Question

Why does the secular approximation turn the Redfield equation into a Lindblad equation?

I want to describe the relaxation of ⁷Li (I = 3/2) in a layered oxide, where the quadrupole interaction has a fluctuating part and a residual average that splits the line into three. Second-order perturbation theory gives me the Redfield equation, but I cannot see why its solutions should remain density matrices. How does one get from there to Lindblad form? What justifies dropping the oscillating terms, why are the rates positive, and why does the shift Hamiltonian commute with H₀? A worked spin-3/2 case would help.

Answer

Dropping the oscillating terms amounts to averaging the Redfield generator over the motion generated by H₀. The average pairs each transition frequency with itself. The dissipative coefficients that survive are Fourier transforms of bath correlation functions and form positive semidefinite matrices, from which complete positivity follows.

1. Premises and conventions

Set ħ = 1, so that energies are angular frequencies. A star denotes the complex conjugate, a dagger the adjoint, and {X, Y} = XY + YX. A linear map Φ is completely positive if Φ⊗id takes positive semidefinite matrices to positive semidefinite matrices for an auxiliary system of any finite dimension.

Premise 1. The spin system has finite dimension, and the total Hamiltonian is independent of time:

H = H₀ + H_B + λV,   V = Σ_a A_a⊗B_a.

The sum is finite, the spin operators A_a and bath operators B_a are Hermitian, and λ counts orders of the coupling.

Premise 2. The initial state is a product ρ(0)⊗ρ_B with [H_B, ρ_B] = 0. Writing ⟨X⟩ = Tr_B(ρ_B X), we require ⟨B_a⟩ = 0. A nonzero mean, such as the residual quadrupole interaction, is counted in H₀.

Premise 3. With B_a(t) = exp(iH_B t) B_a exp(−iH_B t), the correlation functions C_ab(t) = ⟨B_a(t)B_b⟩ are continuous, and ∫₀^∞ (1 + s)|C_ab(s)| ds is finite.

Premise 4 (Born approximation). The equation of motion of the spin, written in terms of its state at a single time, is truncated at order λ².

The weak-coupling limit means λ → 0 with H₀ fixed and θ = λ²t confined to a bounded interval. Stationarity of the bath and Hermiticity of the B_a give

⟨B_a(t)B_b(t′)⟩ = C_ab(t − t′),   C_ab(t)* = C_ba(−t).   (1)

2. The Redfield equation

In the interaction picture of H₀ + H_B, the total state χ obeys dχ/dt = −iλ[V(t), χ]. Integrate this once and insert the result on the right:

dχ/dt = −iλ[V(t), χ(0)] − λ² ∫₀^t du [V(t), [V(u), χ(u)]].

Take the bath trace and call the spin state in this picture σ = Tr_B χ. The first term vanishes because ⟨B_a⟩ = 0. Both χ(u) and σ(t)⊗ρ_B reduce to χ(0) at λ = 0, so replacing one by the other in the second term changes orders that premise 4 discards. With s = t − u,

dσ/dt = −λ² ∫₀^t ds Tr_B [V(t), [V(t − s), σ(t)⊗ρ_B]].

Expand the double commutator and use (1) and the cyclic property of the bath trace. This gives dσ/dt = λ²K(t)σ, where

K(t)σ = Σ_ab ∫₀^t ds C_ab(s) [A_b(t − s) σ A_a(t) − A_a(t) A_b(t − s) σ] + h.c.   (2)

Here A_a(t) = exp(iH₀t) A_a exp(−iH₀t). The term "h.c." is the Hermitian conjugate for Hermitian σ, extended linearly to other matrices.

Next resolve the spin operators into frequencies. If Π(ε) projects onto the eigenspace of H₀ with energy ε, define

A_a(ω) = Σ_ε Π(ε) A_a Π(ε + ω),

with Π = 0 for an argument that is not an eigenvalue. The ω are the Bohr frequencies, the differences of eigenvalues, including zero. Completeness of the projectors gives Σ_ω A_a(ω) = A_a, and H₀Π(ε) = εΠ(ε) gives

[H₀, A_a(ω)] = −ωA_a(ω),   [H₀, A_a(ω)†] = ωA_a(ω)†.   (3)

Thus A_a(ω) lowers the spin energy by ω, and A_a(ω)† = A_a(−ω). The operators in (2) become

A_b(t − s) = Σ_ω exp(−iω(t − s)) A_b(ω),   A_a(t) = Σ_ω′ exp(iω′t) A_a(ω′)†.

Write the integral in (2) as an integral to infinity minus its tail, so that K(t) = ℛ(t) + Δ(t), with Δ(t) containing the tail. In terms of

Γ_ab(ω) = ∫₀^∞ ds exp(iωs) C_ab(s),   (4)

which exists by premise 3, the main part is

ℛ(t)σ = Σ_ωω′ Σ_ab exp(i(ω′ − ω)t) Γ_ab(ω) [A_b(ω) σ A_a(ω′)† − A_a(ω′)† A_b(ω) σ] + h.c.   (5)

Omitting Δ(t) is the Markov approximation. Let U(t)X = exp(−iH₀t) X exp(iH₀t) and ℛ = ℛ(0). By (3), ℛ(t) = U(−t)ℛU(t). The Schrödinger-picture state ρ = U(t)σ then obeys the Redfield equation

dρ/dt = −i[H₀, ρ] + λ²ℛρ.   (6)

3. Why this is not yet enough

Take a single coupling operator A. The terms of ℛ with operators on both sides of ρ are

Σ_ωω′ [Γ(ω) + Γ(ω′)*] A(ω) ρ A(ω′)†.

Choose two distinct nonzero frequencies for which A(ω) does not vanish, and call the corresponding coefficients Γ₁ and Γ₂. Their 2×2 block of the coefficient matrix has determinant

4 Re Γ₁ Re Γ₂ − |Γ₁ + Γ₂*|² = −|Γ₁ − Γ₂|².

If Γ₁ ≠ Γ₂, the block has a negative eigenvalue. The operators A(ω) with ω ≠ 0 are traceless and linearly independent, since they occupy different off-diagonal blocks in the energy basis.

The Gorini–Kossakowski–Sudarshan theorem states that, in finite dimension, a generator preserving trace and Hermiticity gives completely positive maps for all t ≥ 0 if and only if its coefficient matrix in a traceless operator basis is positive semidefinite. Equation (6) therefore fails to be completely positive in this case.

4. Averaging over the H₀ evolution

Collect the terms of (5) by their oscillation frequency: ℛ(t) = Σ_ν exp(iνt) ℛ_ν. The sum is finite, and ν runs over differences of Bohr frequencies. The long-time mean of exp(iνt) is zero for ν ≠ 0, so

ℛ₀ = lim(T→∞) (1/T) ∫₀^T dt U(−t)ℛU(t)   (7)

consists of the terms of (5) with ω′ = ω. This is the secular generator. It commutes with U(t), because the phases from the two spin operators cancel in each term.

We now bound the error made by replacing K(t) with ℛ₀, which covers the Markov and secular steps together. Use the trace norm for states, the operator norm for the A_a, and the induced norm for maps. Equation (2) has four terms for each pair a, b, so K(t), ℛ(t) and ℛ₀ all have norm at most

k = 4 Σ_ab ‖A_a‖ ‖A_b‖ ∫₀^∞ |C_ab(s)| ds.

The norm of Δ(t) is bounded by the same expression with the integral starting at t. Define F(t) = ∫₀^t [K(u) − ℛ₀] du. Each oscillating term integrates to at most 2‖ℛ_ν‖/|ν|. For the tail, exchanging the order of integration gives ∫₀^∞ du ∫_u^∞ |C_ab(s)| ds = ∫₀^∞ s|C_ab(s)| ds. Hence ‖F(t)‖ ≤ f at all times, where

f = Σ_(ν≠0) 2‖ℛ_ν‖/|ν| + 4 Σ_ab ‖A_a‖ ‖A_b‖ ∫₀^∞ s|C_ab(s)| ds.   (8)

Let σ solve (2), and put E(t) = exp(λ²ℛ₀t). The derivative of E(t − u)σ(u) with respect to u is λ²E(t − u)F′(u)σ(u). Integrate it from 0 to t, by parts, using F(0) = 0:

σ(t) − E(t)ρ(0) = λ²F(t)σ(t) + λ⁴ ∫₀^t du E(t − u) [ℛ₀F(u) − F(u)K(u)] σ(u).

Grönwall's inequality gives ‖σ(u)‖ ≤ exp(λ²ku), and the exponential series gives ‖E(t − u)‖ ≤ exp(λ²k(t − u)). Therefore

‖σ(t) − E(t)ρ(0)‖ ≤ λ²f (1 + 2kθ) exp(kθ).   (9)

The right side vanishes in the weak-coupling limit. At finite coupling it is small when kθ is at most of order one and λ²f ≪ 1. By (8), the latter condition requires that the norm λ²‖ℛ_ν‖ of each oscillating term be small compared with its frequency |ν|, and that λ²kτ ≪ 1, where the correlation time τ is defined by equating kτ to the second sum in (8).

5. Separating the shift from the dissipation

From here on, absorb λ into the B_a. Define two matrices, both Hermitian in the indices a and b:

γ_ab(ω) = Γ_ab(ω) + Γ_ba(ω)*,   S_ab(ω) = [Γ_ab(ω) − Γ_ba(ω)*]/(2i).

Then Γ_ab = γ_ab/2 + iS_ab and Γ_ba* = γ_ab/2 − iS_ab. By (1), Γ_ba* supplies the negative-time half of a Fourier integral, so

γ_ab(ω) = ∫ ds exp(iωs) C_ab(s), over all real s.   (10)

Set ω′ = ω in (5), write out the Hermitian conjugate, and exchange a and b in it. With the argument ω suppressed, each term of ℛ₀σ reads

Γ_ab (A_b σ A_a† − A_a†A_b σ) + Γ_ba* (A_b σ A_a† − σ A_a†A_b)
= γ_ab (A_b σ A_a† − ½{A_a†A_b, σ}) − iS_ab [A_a†A_b, σ].

The commutators combine into one commutator with the Lamb-shift Hamiltonian

H_LS = Σ_ω Σ_ab S_ab(ω) A_a(ω)† A_b(ω),   (11)

which is Hermitian because S is. The product rule and (3) give

[H₀, A_a(ω)†A_b(ω)] = (ω − ω) A_a(ω)†A_b(ω) = 0,

and hence [H_LS, H₀] = 0. Since ℛ₀ commutes with U(t), returning to the Schrödinger picture just restores the H₀ commutator:

dρ/dt = −i[H₀ + H_LS, ρ] + Σ_ω Σ_ab γ_ab(ω) (A_b(ω) ρ A_a(ω)† − ½{A_a(ω)†A_b(ω), ρ}).   (12)

6. The rate matrix is positive semidefinite

For any complex vector v, put B = Σ_b v_b B_b and

φ(s) = Σ_ab v_a* C_ab(s) v_b = ⟨B(s)†B⟩.

Consider X = ∫₀^T dt exp(−iωt) B(t). The expectation of X†X is nonnegative in any state. Using stationarity, and changing to the time difference s in the double integral,

0 ≤ ⟨X†X⟩/T = (1/T) ∫₀^T dt ∫₀^T dt′ exp(iω(t − t′)) φ(t − t′)
= ∫ ds (1 − |s|/T) exp(iωs) φ(s), over −T ≤ s ≤ T.

The integrand is bounded by |φ(s)|, which is integrable by premise 3 and (1). Dominated convergence allows T → ∞ and gives

Σ_ab v_a* γ_ab(ω) v_b ≥ 0.   (13)

This is the part of Bochner's theorem needed here: an integrable function of positive type has a nonnegative Fourier transform. It constrains each frequency separately, and the average (7) has removed the cross terms between different frequencies.

7. Lindblad form and complete positivity

At each ω, diagonalise γ_ab = Σ_μ g_μ y_aμ y_bμ* with orthonormal eigenvectors y. By (13), g_μ ≥ 0, so we can define

L_μ = √g_μ Σ_b y_bμ* A_b(ω).

Let μ now label the frequency as well. Equation (12) takes the Lindblad form

dρ/dt = −i[H₀ + H_LS, ρ] + Σ_μ (L_μ ρ L_μ† − ½{L_μ†L_μ, ρ}).   (14)

The trace of the right side vanishes by cyclicity, so Tr ρ is conserved. To prove complete positivity, set G = −i(H₀ + H_LS) − ½ Σ_μ L_μ†L_μ. Then (14) reads dρ/dt = Gρ + ρG† + Jρ, with Jρ = Σ_μ L_μ ρ L_μ†. Variation of constants gives

ρ(t) = exp(Gt) ρ(0) exp(G†t) + ∫₀^t du exp(G(t − u)) [Jρ(u)] exp(G†(t − u)).

Iterate this equation. The term of order n is a sum over μ₁, …, μₙ and an integral over 0 ≤ t₁ ≤ … ≤ tₙ ≤ t of Mρ(0)M†, where

M = exp(G(t − tₙ)) L_μₙ ⋯ exp(G(t₂ − t₁)) L_μ₁ exp(Gt₁).

Because G + G† is negative semidefinite, ‖exp(Gt)‖ ≤ 1 for t ≥ 0. The term of order n is thus bounded by (‖J‖t)ⁿ/n!, and the series converges.

For any positive semidefinite matrix Z of the spin and an auxiliary system, (M⊗1)Z(M⊗1)† is positive semidefinite. Sums, integrals and limits preserve this property. The evolution generated by (12) is therefore completely positive and trace preserving for all t ≥ 0.

8. Illustration: ⁷Li with a residual quadrupole splitting

Take a model lithium site in a layered oxide, with an axially symmetric mean electric field gradient and the magnetic field along its axis, the layer normal:

H₀ = −ω₀I_z + (ω_Q/2)A₀,   A₀ = I_z² − 5/4.

Label the states m = 3/2, 1/2, −1/2, −3/2 by 1, 2, 3, 4. Then A₀ is diagonal with entries q_i = 1, −1, −1, 1. With ω_ij = ε_j − ε_i, the three lines and the two double-quantum frequencies are

ω₁₂ = ω₀ − ω_Q,   ω₂₃ = ω₀,   ω₃₄ = ω₀ + ω_Q,
ω₁₃ = 2ω₀ − ω_Q,   ω₂₄ = 2ω₀ + ω_Q.

They are distinct for 0 < ω_Q < ω₀/2. The fluctuating gradient couples through the five rank-two spin operators. With I₊ = I_x + iI_y, define

Q₁ = (I_z I₊ + I₊ I_z)/(2√3) = |1⟩⟨2| − |3⟩⟨4|,
Q₂ = I₊²/(2√3) = |1⟩⟨3| + |2⟩⟨4|.

The Hermitian coupling operators are A₀, together with Q + Q† and −i(Q − Q†) for Q = Q₁ and Q = Q₂. Assume five uncorrelated bath variables of equal strength, C_ab(t) = δ_ab D² exp(−|t|/τ_c). The matrices Γ, γ and S are then multiples of the unit matrix, with

Γ(ω) = D²τ_c/(1 − iωτ_c),
γ(ω) = 2D²τ_c/(1 + ω²τ_c²),   S(ω) = ωτ_c γ(ω)/2.

This γ is even, so upward and downward rates are equal: the model describes a bath at infinite temperature.

Each of the pairs 12, 34, 13 and 24 is connected by two coupling operators with matrix elements of unit modulus. Equation (12) gives these pairs the transition rates W_ij = W_ji = 2γ(ω_ij), while W₁₄ = W₂₃ = 0. The populations obey

dρ_ii/dt = Σ_j W_ij (ρ_jj − ρ_ii).   (15)

Since S is odd, (11) gives a diagonal H_LS with entries

h₁ = −2S(ω₁₂) − 2S(ω₁₃),   h₂ = 2S(ω₁₂) − 2S(ω₂₄),
h₃ = 2S(ω₁₃) − 2S(ω₃₄),   h₄ = 2S(ω₂₄) + 2S(ω₃₄).

The zero-frequency term of (12) is γ(0)(A₀ρA₀ − ρ). Each coherence therefore evolves separately as dρ_ij/dt = z_ij ρ_ij, with

z_ij = i(ω_ij + h_j − h_i) − r_ij,
r_ij = γ(0)(1 − q_i q_j) + ½ Σ_l (W_il + W_jl).   (16)

The term in γ(0) contributes 2γ(0) to the decay of each satellite and nothing to the central line, for which q₂q₃ = 1.

Take a Larmor frequency ω₀/2π = 100 MHz. Assume the model parameters ω_Q/2π = 20 kHz, D/2π = 15 kHz and τ_c = 2 ns; the results below belong to this model. They give γ(0) = 35.5 s⁻¹ and

W₁₂ = 27.56 s⁻¹,   W₃₄ = 27.55 s⁻¹,
W₁₃ = 9.714 s⁻¹,   W₂₄ = 9.711 s⁻¹.

The three nonzero decay constants of (15) are 19.4, 55.1 and 74.5 s⁻¹. The decay rates r_ij of the lines and their shifts (h_j − h_i)/2π are:

Lower satellite (12): rate 108 s⁻¹, shift 5.51 Hz.
Central line (23): rate 37.3 s⁻¹, shift −1.63 Hz.
Upper satellite (34): rate 108 s⁻¹, shift 5.51 Hz.

We can compare the satellites with the unaveraged equation (6). There the two parts of Q₂ produce cross terms that link the two satellite coherences:

dρ₁₂/dt = z₁₂ρ₁₂ + κρ₃₄,   dρ₃₄/dt = κ*ρ₁₂ + z₃₄ρ₃₄,

with κ = 2[Γ(ω₁₃) + Γ(ω₂₄)*]. The eigenvalues of this pair are z₁₂ + η and z₃₄ − η, where η is the root of smaller modulus of η(z₁₂ − z₃₄ + η) = |κ|². Here |κ| = 9.71 s⁻¹, while the frequency difference is 2ω_Q = 2.51 × 10⁵ rad/s. The averaging thus changes each eigenvalue by |η| ≈ |κ|²/|z₁₂ − z₃₄| = 3.8 × 10⁻⁴ s⁻¹, a fraction 3.5 × 10⁻⁶ of the satellite decay rate.

It is the residual splitting that removes this cross term. At ω_Q = 0 the two parts of Q₂ share one Bohr frequency, so κ = 2γ(2ω₀) survives the average (7). The sum ρ₁₂ + ρ₃₄ then decays at 2γ(0) + 2γ(ω₀) = 98.6 s⁻¹.

The two Redfield decay rates of the satellite pair merge into the secular rate r₁₂ once ω_Q exceeds |κ|, at ω_Q/2π ≈ 1.5 Hz, while for smaller splittings they separate and the slower one tends to 2γ(0) + 2γ(ω₀). The figure shows these rates, −Re(z₁₂ + η) and −Re(z₃₄ − η), against the splitting at fixed ω₀/2π = 100 MHz, D/2π = 15 kHz and τ_c = 2 ns. The assumed splitting of 20 kHz lies far to the right of the plotted range, well inside the secular regime.

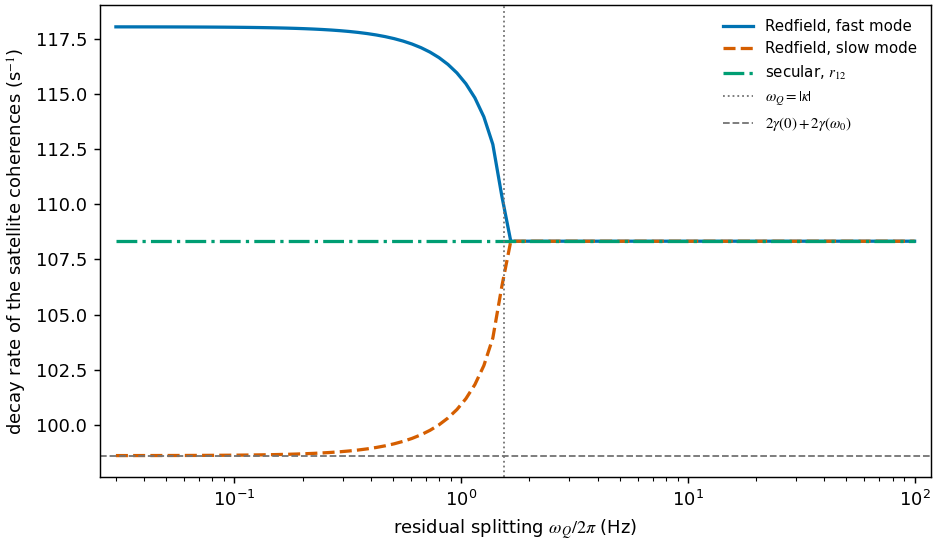

Finally, check complete positivity for the split spectrum. By Choi's theorem, the evolution map Φ is completely positive if and only if the 16×16 matrix Σ_ij |i⟩⟨j| ⊗ Φ(|i⟩⟨j|) is positive semidefinite. Let p(j|i) be the probability, from (15), of finding state j at time t after starting in state i. Twelve eigenvalues of the Choi matrix are the p(j|i) with j ≠ i. The other four belong to a 4×4 block with diagonal entries p(i|i) and off-diagonal entries exp(z_ij t). A diagonal unitary transformation removes the phases and leaves exp(−r_ij t).

At t = 10 ms, the smallest of the twelve probabilities is 0.0187, and the smallest eigenvalue of the block is 0.0297. All sixteen eigenvalues are positive, consistent with the Lindblad form (14).